\section*{Question: which power of $T$ belongs in the Richardson plot of a graphene--WS$_2$ edge contact?}

A graphene sheet ends along a straight seam, and a WS$_2$ layer begins there, so electrons cross from one to the other within the plane. I describe the WS$_2$ conduction band by an isotropic mass $m$ and a total degeneracy $g$ that counts spin and valleys. Electrons have to pass over a lateral barrier $\Phi$ at the seam. Should I divide the saturation current by $T^2$ or by $T^{3/2}$ before I plot its logarithm against $1/T$? What does the prefactor contain, where does the linear band of graphene enter, and how do I get $\Phi$ from currents at two temperatures?

\section*{Answer}

Divide by $T^{3/2}$. For complete transmission at the seam, the saturation current per unit width is
\begin{equation}
J_s=\frac{g\,q\sqrt{2\pi m}\,(k_BT)^{3/2}}{h^2}\,e^{-\Phi/k_BT}.
\label{law}
\end{equation}
The seven problems below derive this law, add a constant transmission probability, and apply the result to your contact.

\textbf{Conventions and premises.} The elementary charge is $q>0$, and $J$ is a current per length of seam, in A/m. WS$_2$ fills $x<0$, graphene fills $x>0$, and the seam has length $W$ along $y$. Energies are counted from the Fermi level of graphene. The WS$_2$ band edge is highest at the seam, where it lies at $\Phi>0$, so an electron there has the energy
\begin{equation}
E=\Phi+\frac{p_x^2+p_y^2}{2m},
\label{band}
\end{equation}
with the momentum $\mathbf p$ measured from the valley minimum. Electrons that reach the seam from WS$_2$ have the thermal distribution of the WS$_2$ layer. Tunnelling below the band edge is left out, and $\Phi$ depends neither on bias nor on temperature unless stated otherwise.

\subsection*{Problem 1. The one-way current at the barrier top}

Both sides are in equilibrium at temperature $T$, and $\Phi\gg k_BT$. Find the current per unit width carried by the WS$_2$ electrons that arrive at the seam.

\textbf{Solution.} A two-dimensional band has $g\,dp_x\,dp_y/h^2$ states per unit area. Since $\Phi\gg k_BT$, their occupation is $e^{-E/k_BT}$. An electron approaches graphene with the velocity $p_x/m>0$, so
\begin{equation}
J_{\rightarrow}=\frac{gq}{h^2}\,e^{-\Phi/k_BT}
\int_0^\infty\frac{p_x}{m}\,e^{-p_x^2/2mk_BT}\,dp_x
\int_{-\infty}^{\infty}e^{-p_y^2/2mk_BT}\,dp_y .
\end{equation}
The first integral is $k_BT$: the substitution $\varepsilon_x=p_x^2/2m$ turns $(p_x/m)\,dp_x$ into $d\varepsilon_x$, and the mass drops out. The second is the Gaussian integral $\sqrt{2\pi mk_BT}$. Hence
\begin{equation}
J_{\rightarrow}=J_0(T)\,e^{-\Phi/k_BT},\qquad
J_0(T)=\frac{gq\,k_BT\sqrt{2\pi mk_BT}}{h^2}.
\label{J0}
\end{equation}
One factor $T$ comes from the motion across the seam, and one factor $T^{1/2}$ comes from the motion along it.

The same current follows from the electron density at the barrier top. Integrating the occupation over all momenta gives the sheet density
\begin{equation}
n_b=\frac{2\pi g\,mk_BT}{h^2}\,e^{-\Phi/k_BT}.
\end{equation}
Half of these electrons move towards the seam, and the mean of $|v_x|$ is $\sqrt{2k_BT/\pi m}$. The product $\tfrac12 q n_b\sqrt{2k_BT/\pi m}$ reproduces \eqref{J0}.

\subsection*{Problem 2. The same current, counted by transverse modes}

Replace the Boltzmann occupation by the Fermi--Dirac function. Derive the current from the number of transverse modes, and bound the error of \eqref{J0}.

\textbf{Solution.} With periodic boundary conditions along the seam, $p_y$ takes values spaced by $h/W$. At kinetic energy $\varepsilon=E-\Phi$, the allowed values satisfy $|p_y|\le\sqrt{2m\varepsilon}$. For a long seam, the number of modes per unit width is therefore
\begin{equation}
M(\varepsilon)=\frac{2g\sqrt{2m\varepsilon}}{h}.
\end{equation}
At fixed $p_y$, one has $v_x\,dp_x/h=d\varepsilon/h$, so each filled mode carries the current $q\,d\varepsilon/h$ in the energy interval $d\varepsilon$. With $u=\varepsilon/k_BT$ and $\varphi=\Phi/k_BT$, the sum over modes is
\begin{equation}
J_{\rightarrow}=\frac{2gq\sqrt{2m}\,(k_BT)^{3/2}}{h^2}
\int_0^\infty\frac{\sqrt u\,du}{1+e^{u+\varphi}}
=J_0(T)\,F_{1/2}(-\varphi),
\label{FD}
\end{equation}
where the Fermi--Dirac integral is normalised as
\begin{equation}
F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt u\,du}{1+e^{u-\eta}} .
\end{equation}
For $\varphi>0$, the integrand can be expanded in powers of $e^{-(u+\varphi)}$. Term-by-term integration gives
\begin{equation}
F_{1/2}(-\varphi)=e^{-\varphi}-\frac{e^{-2\varphi}}{2^{3/2}}+\frac{e^{-3\varphi}}{3^{3/2}}-\cdots .
\end{equation}
The first term restores \eqref{J0}. The terms alternate in sign and decrease in size, so the relative amount by which the Boltzmann form exceeds the Fermi--Dirac current, referred to the Boltzmann form, lies between zero and
\begin{equation}
\delta_{\mathrm B}=\frac{e^{-\Phi/k_BT}}{2^{3/2}} .
\label{bound}
\end{equation}

\subsection*{Problem 3. The saturation current and the role of graphene}

Each electron that arrives from WS$_2$ enters graphene with probability $\tau$, independent of its energy, its direction, the temperature and the bias. Let $V>0$ raise the electron quasi-Fermi level of WS$_2$ by $qV$ above the Fermi level of graphene. Find the net current.

\textbf{Solution.} The bias multiplies the Boltzmann occupation on the WS$_2$ side by $e^{qV/k_BT}$, provided that $\Phi-qV\gg k_BT$. The current carried by electrons entering graphene is then
\begin{equation}
J_{\mathrm{in}}=\tau J_0(T)\,e^{-(\Phi-qV)/k_BT}.
\end{equation}
At $V=0$, the net current vanishes, so the opposite flow of electrons from graphene into WS$_2$ has the magnitude $\tau J_0e^{-\Phi/k_BT}$. That flow depends on the occupation of graphene, on the barrier and on the transmission. None of these changes with $V$ under the premises, so the opposite flow keeps its equilibrium value. Taking electron flow into graphene as positive, the difference is
\begin{equation}
J=J_s\left(e^{qV/k_BT}-1\right),\qquad
J_s=\tau J_0(T)\,e^{-\Phi/k_BT}.
\label{diode}
\end{equation}
For $\tau=1$, this $J_s$ is the law \eqref{law}. Under reverse bias, $V<0$, the magnitude of the current approaches $J_s$ and falls short of it by the fraction $e^{-q|V|/k_BT}$.

This also settles the question about the linear band. Equilibrium ties the emission from graphene to the arrival from WS$_2$, and the latter was counted with the parabolic band. The band structure of graphene can enter through $\tau$. With constant $\tau$, it leaves the power of $T$ unchanged.

\subsection*{Problem 4. Why the exponent is $3/2$}

Find the mean energy of the electrons that cross the seam, and relate it to the temperature dependence of $J_s$. Then repeat the count for a three-dimensional band.

\textbf{Solution.} The crossing electrons are weighted by their normal velocity. Their mean normal kinetic energy is
\begin{equation}
\langle\varepsilon_x\rangle=
\frac{\int_0^\infty\varepsilon_x\,e^{-\varepsilon_x/k_BT}\,d\varepsilon_x}
{\int_0^\infty e^{-\varepsilon_x/k_BT}\,d\varepsilon_x}=k_BT .
\end{equation}
The motion along the seam carries no velocity weight and contributes the Gaussian mean $\langle p_y^2/2m\rangle=k_BT/2$. The mean total energy is thus $\Phi+\tfrac32k_BT$. With $\beta=1/k_BT$, the law gives $J_s\propto\beta^{-3/2}e^{-\beta\Phi}$, and so
\begin{equation}
-\frac{d\ln J_s}{d\beta}=\Phi+\tfrac32k_BT .
\label{activation}
\end{equation}
The local activation energy of the current equals the mean energy of the electrons that carry it.

An isotropic three-dimensional band has a second transverse momentum, which adds the factor $\sqrt{2\pi mk_BT}/h$. The current per unit area becomes
\begin{equation}
J_{\mathrm{3D}}=\frac{2\pi gqm\,(k_BT)^2}{h^3}\,e^{-\Phi/k_BT}
\end{equation}
for $\tau=1$. For $g=2$, this is Richardson's law with its $T^2$. The edge contact lacks the second transverse direction, and with it a factor $T^{1/2}$.

\subsection*{Problem 5. The Richardson plot and the cost of a wrong exponent}

The saturation currents $I_1$ and $I_2$ are known at $T_1<T_2$. Find $\Phi$. Then find the barrier $\Phi_n$ that results if the currents are divided by $T^n$ instead.

\textbf{Solution.} Taking the logarithm of the numerical values in fixed units, \eqref{diode} gives
\begin{equation}
\ln\frac{J_s}{T^{3/2}}=\ln\frac{\tau gq\sqrt{2\pi m}\,k_B^{3/2}}{h^2}-\frac{\Phi}{k_B}\,\frac1T .
\label{plot}
\end{equation}
This is a straight line in $1/T$ with slope $-\Phi/k_B$. Two points on it yield
\begin{equation}
\Phi=k_B\,\frac{\ln(I_2/I_1)-\tfrac32\ln(T_2/T_1)}{1/T_1-1/T_2}.
\label{twopoint}
\end{equation}
Replacing $\tfrac32$ by $n$ and subtracting leads to
\begin{equation}
\Phi_n=\Phi+\left(\tfrac32-n\right)k_BT_*,\qquad
T_*=\frac{\ln(T_2/T_1)}{1/T_1-1/T_2}.
\label{shift}
\end{equation}
The inverse $1/T_*$ is the average of $1/T$ between $T_1$ and $T_2$ with the weight $dT/T$, so $T_*$ lies between the two temperatures. A $T^2$ plot therefore underestimates the barrier by $k_BT_*/2$, and a plot of the bare current overestimates it by $3k_BT_*/2$.

If the barrier varies as $\Phi=\Phi_0-\gamma T$, the exponential splits into $e^{\gamma/k_B}e^{-\Phi_0/k_BT}$. The slope then yields $\Phi_0$, and the intercept gains $\gamma/k_B$. Reading $\tau g\sqrt m$ from the intercept thus requires $\gamma$ to be known. The next problem uses the premise $\gamma=0$.

\subsection*{Problem 6. Barrier and transmission of the graphene--WS$_2$ seam}

A seam of length $W=$ 10 $\mu$m is held at a reverse bias of 0.5 V. Made-up readings of the current are 1.4 nA at 250 K and 124 nA at 350 K. The model of the WS$_2$ band has the assumed mass ratio $m/m_{\mathrm e}=$ 0.3 and the assumed total degeneracy $g=$ 4. Find $\Phi$ and $\tau$.

\textbf{Solution.} The logarithms in \eqref{twopoint} are
\begin{equation}
\ln\frac{I_2}{I_1}=4.484,\qquad
\ln\frac{T_2}{T_1}=0.3365.
\end{equation}
They give $\Phi=$ 0.300 eV. The effective temperature in \eqref{shift} is $T_*=$ 294 K, and the three ways of plotting compare as follows.

\begin{center}
\begin{tabular}{lc}
Quantity plotted against $1/T$ & Barrier from the slope (eV)\\
\hline
$\ln I$ & 0.338\\
$\ln(I/T^{3/2})$ & 0.300\\
$\ln(I/T^2)$ & 0.287
\end{tabular}
\end{center}

The $T^2$ plot misses the barrier of the model by 12.7 meV.

The prefactor follows from either reading. Solving $I_1=WJ_s(T_1)$ for the unknown product gives
\begin{equation}
\tau g\sqrt{\frac{m}{m_{\mathrm e}}}=
\frac{I_1h^2\,e^{\Phi/k_BT_1}}{Wq\,k_BT_1\sqrt{2\pi m_{\mathrm e}k_BT_1}}
=0.884.
\label{product}
\end{equation}
The two readings fix this product and not its factors. With the assumed $g$ and $m$, the transmission is $\tau=$ 0.403, which is below one, as a probability requires.

Two premises can now be checked at 350 K, the hotter end. By \eqref{bound}, the Boltzmann form changes the current by less than 17 parts per million. By \eqref{diode}, the finite reverse bias leaves the current short of saturation by 63 parts per billion.

\subsection*{Problem 7. Prediction at a third temperature}

Predict the saturation current at 300 K. Express it as a time between emissions for one lattice repeat of the seam, and find how well a reading at this temperature must be resolved to tell $T^{3/2}$ from $T^2$.

\textbf{Solution.} At $T_3=$ 300 K, the prefactor \eqref{J0} is $J_0=$ 510 A/m. With $\tau$ and $\Phi$ from Problem 6, the saturation current per width is
\begin{equation}
J_s(T_3)=\tau J_0(T_3)\,e^{-\Phi/k_BT_3}=1.87\ \mathrm{nA}/\mu\mathrm{m},
\end{equation}
or 18.7 nA for the whole seam.

Let the seam run along a primitive in-plane lattice vector of WS$_2$, and let the model layer have the lattice constant of bulk 2H-WS$_2$, $a=$ 3.153 \AA{} at 300 K (compiled value, arXiv:1605.07067). One repeat of length $a$ passes $J_sa/q$ electrons per unit time. The mean time between emissions from graphene into WS$_2$ is
\begin{equation}
t=\frac{q}{J_s(T_3)\,a}=271\ \mathrm{ns}
\end{equation}
per repeat.

A $T^2$ line drawn through the same two readings predicts a different current $I^{(2)}(T_3)$. Its exponent is larger by $\tfrac12$, and by \eqref{shift} its barrier is lower by $k_BT_*/2$. Both lines pass through $I_1$, so
\begin{equation}
\ln\frac{I^{(2)}(T_3)}{I(T_3)}=\frac12\ln\frac{T_3}{T_1}-\frac{T_*}{2}\left(\frac1{T_1}-\frac1{T_3}\right).
\end{equation}
The $T^2$ prediction is lower by 0.70\%. A reading at 300 K with an error larger than this gap cannot decide between the two exponents, however straight either plot looks. The choice of $T^{3/2}$ then rests on the derivation: a parabolic two-dimensional band, a thermal distribution at the seam, and a constant transmission.

The $T^2$ prediction lies below the $T^{3/2}$ prediction between the two readings and above it outside them, while a straight line through the logarithms of the bare currents deviates the opposite way and by more. The figure shows these relative deviations in the predicted current against temperature, with every line fixed by the same readings of 1.4 nA at 250 K and 124 nA at 350 K.

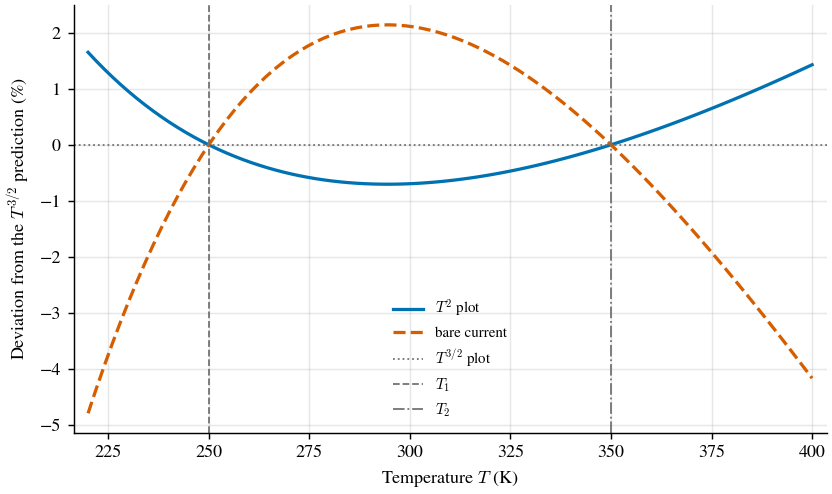

